A model square crystal has one s orbital and two p orbitals, $p_x$ and $p_y$, on each site. Its tight-binding parameters are round numbers, not those of a real material. At the wavevector $(\pi/4,0)$, in units of the inverse lattice constant, the s level lies below both p levels and couples only to $p_x$. The figure splits the energy difference $E_x-E_y$ between the two p-like levels into its two contributions, as the s–p hopping $t_{sp}$ is varied.

**(a)** Use the three salmon circles to find the power law that the push from the s level follows. Explain its exponent.

**(b)** Now lower the s level until its distance $\Delta$ from the uncoupled $p_x$ level has doubled. The p–p hopping stays as drawn. At what $t_{sp}$ do the two p-like levels meet?

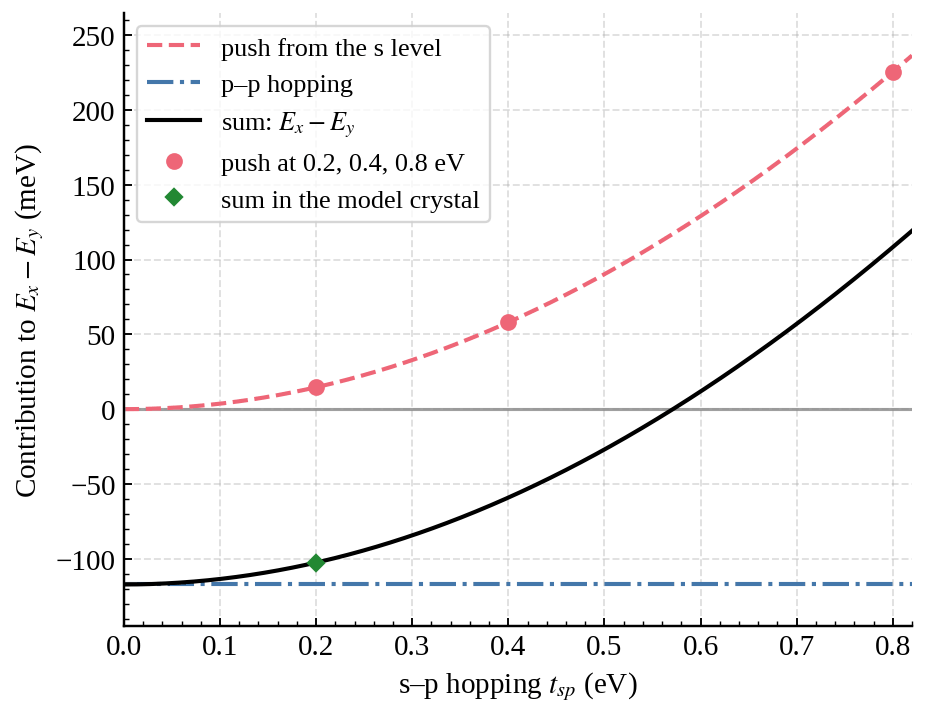

**Solution**

**(a)** The circles stand at about 15, 58 and 225 meV. Each doubling of $t_{sp}$ multiplies the push by about 3.9, so the exponent is close to 2.

The coupling $V$ between s and $p_x$ is proportional to $t_{sp}$. For $V\ll\Delta$, second-order perturbation theory gives

$$\text{push}\simeq\frac{V^2}{\Delta}\propto\frac{t_{sp}^2}{\Delta}.$$

The factor falls slightly short of 4 because the exact two-level repulsion grows more slowly than $V^2$ once $V$ is no longer very small compared with $\Delta$.

**(b)** The levels meet when the push cancels the p–p contribution. Compare the middle circle with the blue line: the line lies twice as far below zero as the circle lies above it. In the crystal as drawn, the push at 0.4 eV must therefore double, which requires

$$t_{sp}\simeq\sqrt2\times0.4\ \text{eV}\simeq0.57\ \text{eV}.$$

The black curve crosses zero there.

Doubling $\Delta$ halves the push at every $t_{sp}$. To recover it, $t_{sp}^2$ must double once more:

$$t_{sp}\simeq\sqrt2\times\sqrt2\times0.4\ \text{eV}=0.8\ \text{eV}.$$

The last circle confirms this. Half its height is about 113 meV, within a few meV of the depth of the blue line.